# Wichmann–Kroll charge density from partial waves

## Statement

The Wichmann–Kroll density is what remains of the one-loop vacuum charge density in a static nuclear potential when the terms of order zero and one in the potential are removed.

### Conventions

Units are $\hbar=c=m=1$, with $m$ the electron mass. The electron charge is $e<0$, and $\alpha$ is the fine-structure constant. The nucleus is a fixed homogeneous sphere of charge number $Z$ and radius $R$, so an electron has the potential energy

$$V(r)=-\frac{Z\alpha}{2R}\left(3-\frac{r^2}{R^2}\right)\quad(r\le R),\qquad V(r)=-\frac{Z\alpha}{r}\quad(r>R).\tag{1}$$

It obeys $|V|\le Z\alpha/r$, because $2-3x+x^3=(1-x)^2(2+x)\ge0$ for $x=r/R$. It is also bounded and square integrable:

$$V_0=\max|V|=\frac{3Z\alpha}{2R},\qquad J=\int_0^\infty V^2\,dr=\frac{14\,(Z\alpha)^2}{5R}.\tag{2}$$

A Dirac state with angular quantum number $\kappa=\pm1,\pm2,\dots$ has $j=|\kappa|-\tfrac12$ and upper and lower radial functions $P/r$ and $Q/r$. The column $\phi=(P,Q)^T$, with squared norm $\int(P^2+Q^2)\,dr$, is an eigenfunction of

$$h_\kappa=\sigma_3-i\sigma_2\frac{d}{dr}+\frac{\kappa}{r}\,\sigma_1+V,\tag{3}$$

where the $\sigma_i$ are the Pauli matrices. The resolvent is $G_\kappa(E)=(E-h_\kappa)^{-1}$, and $t_\kappa(r;E)=\operatorname{tr}G_\kappa(r,r;E)$ is the $2\times2$ trace of its kernel. The kernel jumps at $r=r'$ by the traceless matrix $-i\sigma_2$, so $t_\kappa$ is unambiguous. A superscript $(n)$ marks the term of order $\lambda^n$ when $V$ is replaced by $\lambda V$, which is the term of order $(Z\alpha)^n$. On the imaginary axis we write $E=iu$ and $\gamma=\sqrt{1+u^2}$.

In the vacuum all levels of negative energy are filled, and the charge density operator is $\tfrac e2[\psi^\dagger,\psi]$. A mode of negative energy then contributes $e/2$ times its probability density, and a mode of positive energy $-e/2$ times it. The sum over the $2|\kappa|$ magnetic substates is isotropic, so

$$\rho(r)=\frac{e}{4\pi r^2}\sum_\kappa 2|\kappa|\,\nu_\kappa(r),\qquad \nu_\kappa=-\frac12\sum_E\operatorname{sgn}(E)\,\big(P_E^2+Q_E^2\big).\tag{4}$$

The sum over $E$ includes the two continua. Each derivation below specifies how it is made finite.

### Result

Let $q=\pi Z\alpha/2<1$. The partial waves with $|\kappa|\le K$ contribute to the Wichmann–Kroll density the amount

$$\rho_K(r)=\frac{e}{2\pi^2r^2}\sum_{0<|\kappa|\le K}|\kappa|\int_0^\infty du\;\operatorname{Re}\Big[t_\kappa-t_\kappa^{(0)}-t_\kappa^{(1)}\Big](r;iu).\tag{5}$$

For every finite $K$ this function has three properties.

1. **Odd powers.** All even orders cancel between $\kappa$ and $-\kappa$, so $\rho_K$ contains only $(Z\alpha)^3,(Z\alpha)^5,\dots$ The term $t^{(0)}_\kappa$ cancels as well, and it suffices to subtract the linear term.
2. **No spurious term.** The gauge transformation $V\to V+\eta$, with a constant $|\eta|<1-q$, leaves $\rho_K$ unchanged. In particular $\rho_K$ vanishes in a constant potential with $|V|<1$. If all $\kappa$ are summed before the energy is integrated, such a potential yields instead the gauge-violating density $eV^3/(3\pi^2)$.
3. **No net charge.**

$$\int\rho_K\,d^3r=0.\tag{6}$$

The full density is $\rho_{\rm WK}=\lim_{K\to\infty}\rho_K$, with the energy integral done first. The existence of this limit is taken as a premise. Oddness and gauge invariance pass to a pointwise limit, and (6) passes to a limit in the norm $\int|\rho|\,d^3r$.

### A model of tungsten-184

Take $Z$ = 74, mass number $A$ = 184 and $R=r_0A^{1/3}$, with an assumed $r_0$ = 1.2 fm. The model radius is 6.83 fm, or 0.0177 in units of $\hbar/mc$ = 386 fm. The coupling is $Z\alpha$ = 0.540, and $q$ = 0.848 is below 1, so the result applies. The model has $V_0$ = 23.4 MeV and, in the units of the text, $J$ = 46.2. Property 2 covers shifts up to $(1-q)mc^2$ = 77.6 keV.

A term $eV^3/(3\pi^2)$ formed with the potential (1) would place inside a sphere of radius $L>R$ the charge

$$\int_{r<L}\frac{eV^3}{3\pi^2}\,d^3r=-\frac{4e}{3\pi}(Z\alpha)^3\left(\frac{188}{315}+\ln\frac LR\right).\tag{7}$$

In the model this is 0.310 $|e|$ at $L=\hbar/mc$. It grows without bound as $L\to\infty$, whereas the charge of $\rho_K$ inside the same sphere tends to zero.

## First derivation: Born series of the resolvent

### The sign operator

For real $E\ne0$, the integral of $1/(iu-E)$ over $-\Lambda<u<\Lambda$ is $-2\arctan(\Lambda/E)$, which tends to $-\pi\operatorname{sgn}E$. If zero is not in the spectrum, the spectral theorem therefore gives

$$-\frac12\operatorname{sgn}h_\kappa=\frac1{2\pi}\int_{-\infty}^{\infty}G_\kappa(iu)\,du,\tag{8}$$

with symmetric limits. By (4), $\nu_\kappa$ is the diagonal trace of this operator. In this derivation the orders zero and one are removed from the operator first, and the diagonal is taken afterwards.

### Convergence of the series

Let $G_0$ be the resolvent of the channel at $V=0$ and $E=iu$. Write $\|\cdot\|$ for the operator norm, $\|\cdot\|_2$ for the Hilbert–Schmidt norm, and $\operatorname{Tr}$ for the trace over radius and components. The free spectrum has $|E|\ge1$, so $\|G_0\|=1/\gamma$.

Kato's inequality states that $1/r\le\frac\pi2|\mathbf p|$ as quadratic forms in three dimensions. Since $|G_0|^{-1}=\sqrt{p^2+\gamma^2}\ge|\mathbf p|$, it gives $|V|\le q\,|G_0|^{-1}$ in every channel. Hence $M=|G_0|^{1/2}V|G_0|^{1/2}$ has norm at most $q$. The operator $G_0$ is normal, so $G_0=|G_0|^{1/2}S|G_0|^{1/2}$ with a unitary $S$. It follows that

$$G_0(VG_0)^n=|G_0|^{1/2}S\,(MS)^n\,|G_0|^{1/2},\qquad \|G_0(VG_0)^n\|\le\frac{q^n}{\gamma}.\tag{9}$$

The Born series $G_\kappa=\sum_nG_0(VG_0)^n$ thus converges in norm, and $\|G_\kappa\|\le1/[(1-q)\gamma]$. At $u=0$ this shows that no level has $|E|<1-q$, which is more than (8) requires. The same holds for $\lambda V$ with $|\lambda|\le1$.

### Bounds on the kernels

Squaring (3) at $V=0$ shows that $G_0G_0^\dagger$ is diagonal in the two components. Its entries are the inverses of

$$-\frac{d^2}{dr^2}+\frac{\kappa(\kappa\pm1)}{r^2}+\gamma^2 .$$

The centrifugal terms are non-negative. Each kernel at $r=r'$ is therefore at most that of $(-d^2/dr^2+\gamma^2)^{-1}$ with zero boundary value at the origin, which is $(1-e^{-2\gamma r})/(2\gamma)$. Thus $\operatorname{tr}(G_0G_0^\dagger)(r,r)\le1/\gamma$ and $\|VG_0\|_2^2\le J/\gamma$. For any bounded operator $B$, the Cauchy–Schwarz inequality gives

$$\big|\operatorname{tr}(G_0BG_0)(r,r)\big|\le\frac{\|B\|}{\gamma},\qquad \int_0^\infty\big|\operatorname{tr}(G_0VBVG_0)(r,r)\big|\,dr\le\frac{J\|B\|}{\gamma}.\tag{10}$$

For $n\ge2$ the Born term is $G_0V\,[G_0(VG_0)^{n-2}]\,VG_0$. Combining (9) and (10),

$$\big|t^{(n)}_\kappa(r;iu)\big|\le\frac{V_0^2\,q^{n-2}}{\gamma^2},\qquad \int_0^\infty\big|t^{(n)}_\kappa(r;iu)\big|\,dr\le\frac{J\,q^{n-2}}{\gamma^2}.\tag{11}$$

Both bounds are integrable in $u$ and summable in $n$. The sum over $n\ge2$ and the integrals over $u$ and $r$ may therefore be done in any order.

The operator (3) is real, so $t_\kappa(r;-iu)$ is the complex conjugate of $t_\kappa(r;iu)$. By (8), the orders $n\ge2$ of $\nu_\kappa$ add up to

$$\frac1\pi\int_0^\infty\operatorname{Re}\big[t_\kappa-t_\kappa^{(0)}-t_\kappa^{(1)}\big]\,du .$$

Multiplying by the factor $2|\kappa|e/(4\pi r^2)$ of (4) and summing over $|\kappa|\le K$ gives (5).

### Odd powers

The matrix $\sigma_1$ anticommutes with $\sigma_2$ and $\sigma_3$, so $\sigma_1h_\kappa[V]\sigma_1=-h_{-\kappa}[-V]$. This is charge conjugation in the radial problem. For the resolvent it reads

$$G_\kappa(Z,E)=-\sigma_1\,G_{-\kappa}(-Z,-E)\,\sigma_1.\tag{12}$$

Taking the trace and comparing orders gives $t^{(n)}_\kappa(r;E)=(-1)^{n+1}t^{(n)}_{-\kappa}(r;-E)$. On the imaginary axis, reversing $E$ leaves the real part unchanged. The even orders of $\kappa$ and $-\kappa$ therefore cancel and the odd orders add:

$$\rho_K(r)=\frac{e}{\pi^2r^2}\sum_{\kappa=1}^{K}\kappa\sum_{n=3,5,\dots}\int_0^\infty\operatorname{Re}\,t^{(n)}_\kappa(r;iu)\,du.\tag{13}$$

This is property 1, and by (11) the series converges.

### Gauge invariance and the spurious term

Let $U=V+\eta$ with $|\eta|<1-q$, and let $G$ be the resolvent in the potential $U$. On the imaginary axis $\|G\|\le1/(1-q-|\eta|)$. The operator whose diagonal trace enters (5) is $\Delta=G-G_0-G_0UG_0$. Since $\partial_\eta G=G^2=-\partial_EG$ and $G_0^2=-\partial_EG_0$,

$$\partial_\eta\Delta=G^2-G_0^2=i\,\partial_u(G-G_0).\tag{14}$$

Integrate the diagonal trace of (14) over $-\Lambda<u<\Lambda$. What remains are the values of $\operatorname{tr}(G-G_0)(r,r)$ at the two ends. Because $G-G_0=G_0(U+UGU)G_0$, the first bound in (10) makes them $O(1/\Lambda)$, uniformly for $\eta$ in a closed subinterval. The energy integral of each channel is therefore independent of $\eta$. Setting $V=0$ shows that it vanishes in a constant potential.

Now reverse the order of summation and integration for the constant potential $\eta$. The cubic Born term is $\eta^3G_0^4$. The sum over all $\kappa$ restores the three-dimensional free operator, whose diagonal trace is an absolutely convergent momentum integral. With $\epsilon=\sqrt{p^2+1}$,

$$\sum_\kappa\frac{2|\kappa|}{4\pi r^2}\operatorname{tr}G_0^4(r,r)=\int\frac{d^3p}{(2\pi)^3}\left[\frac{2}{(E-\epsilon)^4}+\frac{2}{(E+\epsilon)^4}\right].$$

The bracket equals $\frac16\partial_E^3[4E/(p^2+1-E^2)]$. Under the derivative we may subtract $4E/p^2$, which is linear in $E$. The difference $1/(p^2+1-E^2)-1/p^2$ has the momentum integral $-\sqrt{1-E^2}/(4\pi)$. The sum over $\kappa$ is thus

$$-\frac1{6\pi}\,\partial_E^3\Big(E\sqrt{1-E^2}\Big)=\frac{1}{2\pi\gamma^5},$$

and the cubic density becomes

$$\frac{e\eta^3}{2\pi}\int_{-\infty}^\infty\frac{du}{2\pi\gamma^5}=\frac{e\eta^3}{3\pi^2}.\tag{15}$$

Each channel alone integrates to zero, so the infinite sum over $\kappa$ and the energy integral do not commute. This completes property 2.

The imaginary energy $u$ runs along a logarithmic axis in the figure, which shows the sum of $2|\kappa|\operatorname{tr}G_0^4(r,r)/(4\pi r^2)$ over $|\kappa|\le K$ at $r=1$, multiplied by $u$ so that areas represent energy integrals. For $K=1$, $2$ and $4$ a negative lobe cancels the positive one, and it moves to higher $u$ as $K$ grows. The sum over all $\kappa$, $1/(2\pi\gamma^5)$, has no negative lobe, and its uncancelled area gives the spurious density (15).

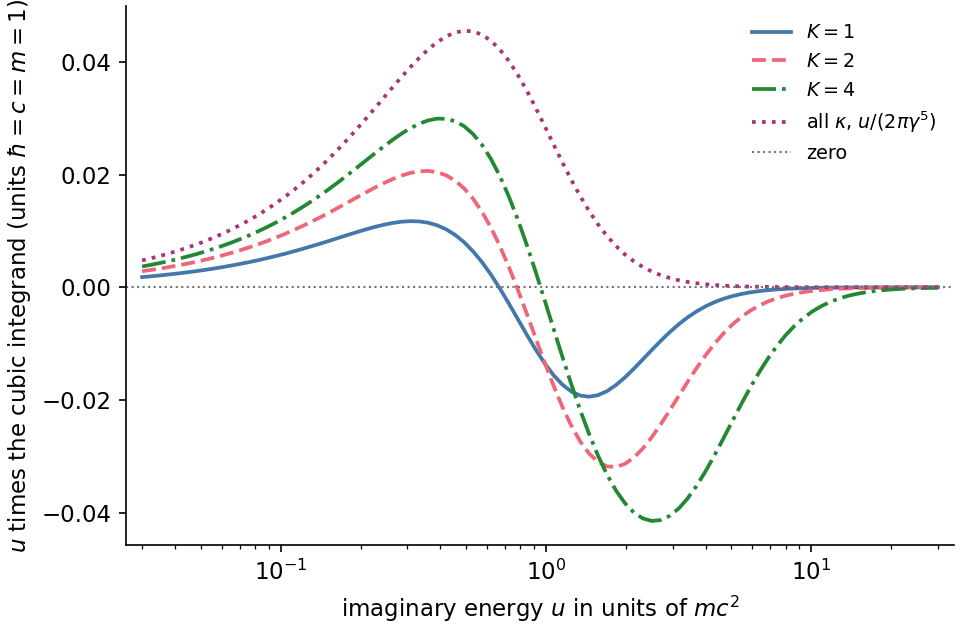

### Net charge

For $n\ge2$ define $T_n=\operatorname{Tr}(VG_0)^n$, which exists because $VG_0$ is a Hilbert–Schmidt operator. Differentiation gives $n$ terms, which are equal by the cyclic property of the trace. With $\partial_uG_0=-iG_0^2$,

$$\int_0^\infty t^{(n)}_\kappa\,dr=\operatorname{Tr}\big[G_0(VG_0)^n\big]=\frac in\,\frac{dT_n}{du}.\tag{16}$$

Estimate two factors of $T_n$ in the Hilbert–Schmidt norm and the others in the operator norm:

$$|T_n|\le\frac J\gamma\left(\frac{V_0}{\gamma}\right)^{n-2}.$$

This tends to zero as $u\to\pm\infty$, so the integral of (16) over $u$ vanishes. By (11) the integrals over $r$ and $u$ may be exchanged and the orders summed. Every order $n\ge2$ of every channel thus carries zero charge, which proves (6).

## Second derivation: real-energy modes and Riccati equations

This derivation works with the solutions of the radial equation and does not sum a series in $V$. Its premise is that, in the channels kept, $E=0$ is not a level of $\lambda V$ for any $0\le\lambda\le1$.

### The local density of modes

Put $\chi_\pm=P\pm iQ$, $\mu=\kappa/r-i$ and $w=-i(E-V)$. A prime denotes $d/dr$ and a bar the complex conjugate. The equation $h_\kappa\phi=E\phi$ becomes

$$\chi_+'=w\chi_+-\mu\chi_-,\qquad \chi_-'=-w\chi_--\bar\mu\chi_+.\tag{17}$$

For $\operatorname{Im}E>0$ let $\phi_0$ be the solution regular at the origin and $\phi_\infty$ the solution that decays at infinity. Define $a=\chi_-/\chi_+$ for $\phi_0$ and $b=\chi_+/\chi_-$ for $\phi_\infty$. These ratios obey the Riccati equations

$$a'=-2wa-\bar\mu+\mu a^2,\qquad b'=2wb-\mu+\bar\mu b^2.\tag{18}$$

By (17), $|\chi_+|^2-|\chi_-|^2$ has the derivative $2\operatorname{Im}E\,(|\chi_+|^2+|\chi_-|^2)>0$. It vanishes at the origin for $\phi_0$ and at infinity for $\phi_\infty$. Hence $|a|<1$ and $|b|<1$.

The Weyl–Titchmarsh expansion theorem for the self-adjoint operator (3) gives the sum of $P^2+Q^2$ over modes, per unit energy, as $D_\kappa(E,r)=-\operatorname{Im}t_\kappa(r;E+i0)/\pi$. Bound states appear in it as delta functions. The function $t_\kappa$ is analytic in the upper half-plane and equals

$$t_\kappa=\frac{P_0P_\infty+Q_0Q_\infty}{P_0Q_\infty-Q_0P_\infty}=-i\,\frac{1+ab}{1-ab}.\tag{19}$$

Two estimates control large energies. For the first, let $u=\operatorname{Im}E$ and integrate (18) with the factors $\exp(\pm2\int w\,dr)$, for $a$ outwards from $r/2$ and for $b$ inwards from infinity. The remaining terms are bounded by $2|\mu|$, and $|\mu|$ decreases with $r$. Therefore

$$|a|\le e^{-ur}+\frac{2|\mu|}{u}\le\frac{3|\mu|}{u},\qquad |b|\le\frac{|\mu|}{u}.\tag{20}$$

For the second, $V$ and $\mu$ have bounded variation on $[r,\infty)$. The Liouville–Green (WKB) asymptotics then gives $b=O(1/|E|)$ at fixed $r$, uniformly up to the real axis. By (19), $t_\kappa\to-i$, and $D_\kappa\to1/\pi$ as $E\to\pm\infty$.

### Rotation of the mode sum

Define the sum in (4) with a symmetric energy cutoff:

$$\nu_\kappa(r)=-\frac12\lim_{\Lambda\to\infty}\int_{-\Lambda}^{\Lambda}\operatorname{sgn}(E)\,D_\kappa(E,r)\,dE.\tag{21}$$

The constant $1/\pi$ cancels between the two signs of $E$, so $t_\kappa$ may be replaced by $t_\kappa+i=-2iab/(1-ab)$. Turn each half of the real axis onto the positive imaginary axis; the origin is a regular point by the premise. On the quarter circles of radius $\Lambda$ the integrand is $O(|a|/\Lambda)$. There $a$ is bounded, and by (20) it tends to zero in every direction off the real axis. The arcs therefore vanish by dominated convergence.

The positive half-axis gives $i\int_0^\infty(t_\kappa+i)\,du$, and the negative half-axis gives the opposite. Their difference, inserted in (21), yields

$$\nu_\kappa(r)=\frac1\pi\int_0^\infty\operatorname{Re}\,t_\kappa(r;iu)\,du,\tag{22}$$

which converges by (20). Removing the orders zero and one in $\lambda$ and inserting the remainder in (4) gives (5).

### Odd powers

Written out, the radial equations are

$$P'=-\frac\kappa rP+(E-V+1)Q,\qquad Q'=\frac\kappa rQ-(E-V-1)P.$$

They keep their form when $P$ and $Q$ are exchanged and $\kappa$, $E$ and $V$ are all reversed. The exchange preserves $P^2+Q^2$, so $D_\kappa(E)$ in the potential $V$ equals $D_{-\kappa}(-E)$ in the potential $-V$. The window in (21) is symmetric and the weight is odd, so $\nu_\kappa[V]=-\nu_{-\kappa}[-V]$. The sum $\nu_\kappa+\nu_{-\kappa}$ is therefore an odd function of $\lambda$. After its linear term is removed, its Taylor expansion contains only $\lambda^3,\lambda^5,\dots$, which is property 1.

### Gauge invariance and the spurious term

Adding a constant $\eta>0$ to $V$ raises every energy by $\eta$ and changes no eigenfunction. Suppose that no level crosses zero. Then (21) changes through the edges of the window alone: a strip of width $\eta$ leaves at the top, and another enters at the bottom. Both have the density $1/\pi$, and each adds $\eta/(2\pi)$. For $\eta<0$ the signs reverse, so in both cases

$$\nu_\kappa[V+\eta]=\nu_\kappa[V]+\frac\eta\pi.\tag{23}$$

Applied to $\lambda V$ and $\lambda\eta$, (23) shows that the whole change lies in the term linear in $\lambda$. That term is removed in (5), so $\rho_K$ is invariant.

If all $\kappa$ are summed first, the strips are filled with the three-dimensional density of modes, which grows with energy. A free continuum has $(E^2-1)^{3/2}/(3\pi^2)$ states per unit volume between its threshold and $E$. In the constant potential $\eta$ the two strips then give

$$\frac{e}{6\pi^2}\Big[(E^2-1)^{3/2}\Big]_{\Lambda-\eta}^{\Lambda+\eta}=\frac{e\eta}{\pi^2}\left(\Lambda^2-\frac12\right)+\frac{e\eta^3}{3\pi^2}+O(\Lambda^{-2}),\tag{24}$$

where $(E^2-1)^{3/2}=E^3-\frac32E+O(1/E)$ was used. Removing the linear term leaves $e\eta^3/(3\pi^2)$. A finite number of channels has a density of modes that tends to a constant, and so produces no such term. This is property 2.

### The density as a radial derivative

On the imaginary axis $w=u+iV$. Equations (18) give

$$(\partial_ua)'=-2a+2(\mu a-w)\,\partial_ua,\qquad \left(\frac{b}{1-ab}\right)'=\frac{2wb-\mu(1+ab)}{1-ab}.$$

In the derivative of the product of $\partial_ua$ and $b/(1-ab)$ the terms with $w$ cancel, leaving $-2ab/(1-ab)-\mu\,\partial_ua$. Comparison with (19) gives

$$t_\kappa+i=i\,\partial_u(\mu a)+i\left(\frac{b\,\partial_ua}{1-ab}\right)'.\tag{25}$$

At $u=0$ the solution $\phi_0$ is real. Its continuous angle $\theta=\arg\chi_+$ satisfies $a=e^{-2i\theta}$ and, by (17),

$$\theta'=V-\operatorname{Im}(\mu a)=V+\frac\kappa r\sin2\theta+\cos2\theta.\tag{26}$$

Take the real part of (25) and integrate over $u$. Since $a\to0$ as $u\to\infty$, the first term on the right gives $\operatorname{Im}(\mu a)$ at $u=0$, which is $V-\theta'$. With (22),

$$\nu_\kappa=\frac{V-\Phi'}{\pi},\qquad \Phi=\theta+\int_0^\infty Y\,du,\qquad Y=\operatorname{Im}\frac{b\,\partial_ua}{1-ab}.\tag{27}$$

Apart from the term $V/\pi$, which is linear in the potential, the charge of a channel is thus fixed by the values of $\Phi$ at the two ends of the radial axis.

### Net charge

For $u>2|\mu|$, the bounds (20) and Cauchy's estimate for $\partial_ua$ give $Y=O(|\mu|^2/u^3)$, uniformly in $r$. On the remaining finite interval the denominator $1-ab$ stays away from zero, because $ab\le0$ in both limits found below. The limits may therefore be taken under the integral, in the variable $u$ at large $r$ and in the variable $ur$ at small $r$.

**Large radius.** Here $V\to0$ and $\mu\to-i$. Both $a$ and $b$ tend to $-i(\gamma-u)$, the stationary solution of (18) that lies inside the unit circle for $u>0$. Then $ab$ is negative and $b\,\partial_ua$ is real, so $Y\to0$.

Since $E=0$ is not a level, $\phi_0$ grows at that energy, and $\theta$ tends to an attracting point of (26), which is $\pi/4$ modulo $\pi$. An attracting limit is locally constant in $\lambda$, so it is the same for all $0\le\lambda\le1$. At $\lambda=0$ the angle is confined between $0$ and $\pi/2$, because $\theta'=1$ at the lower value and $\theta'=-1$ at the upper one. Hence $\Phi(\infty)=\pi/4$.

**Small radius.** Measure lengths in units of $r$ and keep $ur$ fixed. The mass and the potential then enter (18) as $r$ and $rV$, and both vanish in the limit because $V$ is bounded. The limiting equations have real coefficients. Their solution $a$ has the sign of $-\kappa$ and $b$ the sign of $\kappa$, so $ab\le0$ and the integral of $Y$ tends to zero. The regular solution is dominated by $P$ for $\kappa<0$ and by $Q$ for $\kappa>0$. Hence $\Phi(0)=\theta(0)$ is $0$ for $\kappa<0$ and $\pi/2$ for $\kappa>0$.

Integrating (27) over $r$ now gives

$$\lim_{L\to\infty}\int_0^L\left(\nu_\kappa-\frac V\pi\right)dr=\frac14\operatorname{sgn}\kappa.\tag{28}$$

The right side is independent of $\lambda$, so it is the integral of $\nu^{(0)}_\kappa$. The derivatives of $a$ and $b$ with respect to $\lambda$ obey the linearised form of (18), with sources $-2iVa$ and $2iVb$. These sources vanish in the same two limits, $V\to0$ and $rV\to0$. Thus $\partial_\lambda\Phi$ vanishes at both ends, and $\nu^{(1)}_\kappa-V/\pi$ integrates to zero. Subtracting both statements from (28) leaves

$$\int_0^\infty\big(\nu_\kappa-\nu_\kappa^{(0)}-\nu_\kappa^{(1)}\big)\,dr=0$$

in each channel, which proves (6).

## What each route assumes

**Both routes** treat the nucleus as a fixed, spherical, classical source and the electron field at one loop. They fill the levels below $E=0$ and use the symmetrised charge operator. They keep a finite set of channels, closed under $\kappa\to-\kappa$, and complete the energy integral within each channel. Convergence as $K\to\infty$ is a separate premise in both.

**The Born series** defines the mode sum through the operator $\operatorname{sgn}h_\kappa$ and subtracts before it takes the diagonal. It uses three properties of the potential:

- The bound $|V|\le Z\alpha/r$ with $Z\alpha<2/\pi$ gives, through Kato's inequality, the convergence of the series and the gap around $E=0$.
- A finite $V_0$ gives the convergence of the energy integral at each radius and the vanishing of the end terms of (14).
- A finite $J$ gives the existence of $T_n$ and its decay at large $u$, and with them the zero net charge.

This route proves that the series in $Z\alpha$ converges and that each of its orders is neutral.

**The mode sum** defines the density by the symmetric cutoff (21). It uses the Weyl–Titchmarsh theorem and the Liouville–Green asymptotics, and it takes the first derivative in $\lambda$ under the energy integral. The potential must be bounded, be of bounded variation and vanish at infinity. No level may pass through $E=0$ while the potential is switched on or shifted. This route needs neither $q<1$ nor a convergent Born series, and it establishes oddness as a symmetry of the function of $Z\alpha$. For $q<1$, and so for the tungsten model, its premise on the levels follows from (9).

**The finite nuclear size** enters the first route through $V_0$ and $J$, and the second through $rV\to0$ at the origin. For a point nucleus $V_0$ and $J$ are infinite and $rV=-Z\alpha$, so that case lies outside the premises of both proofs of (6).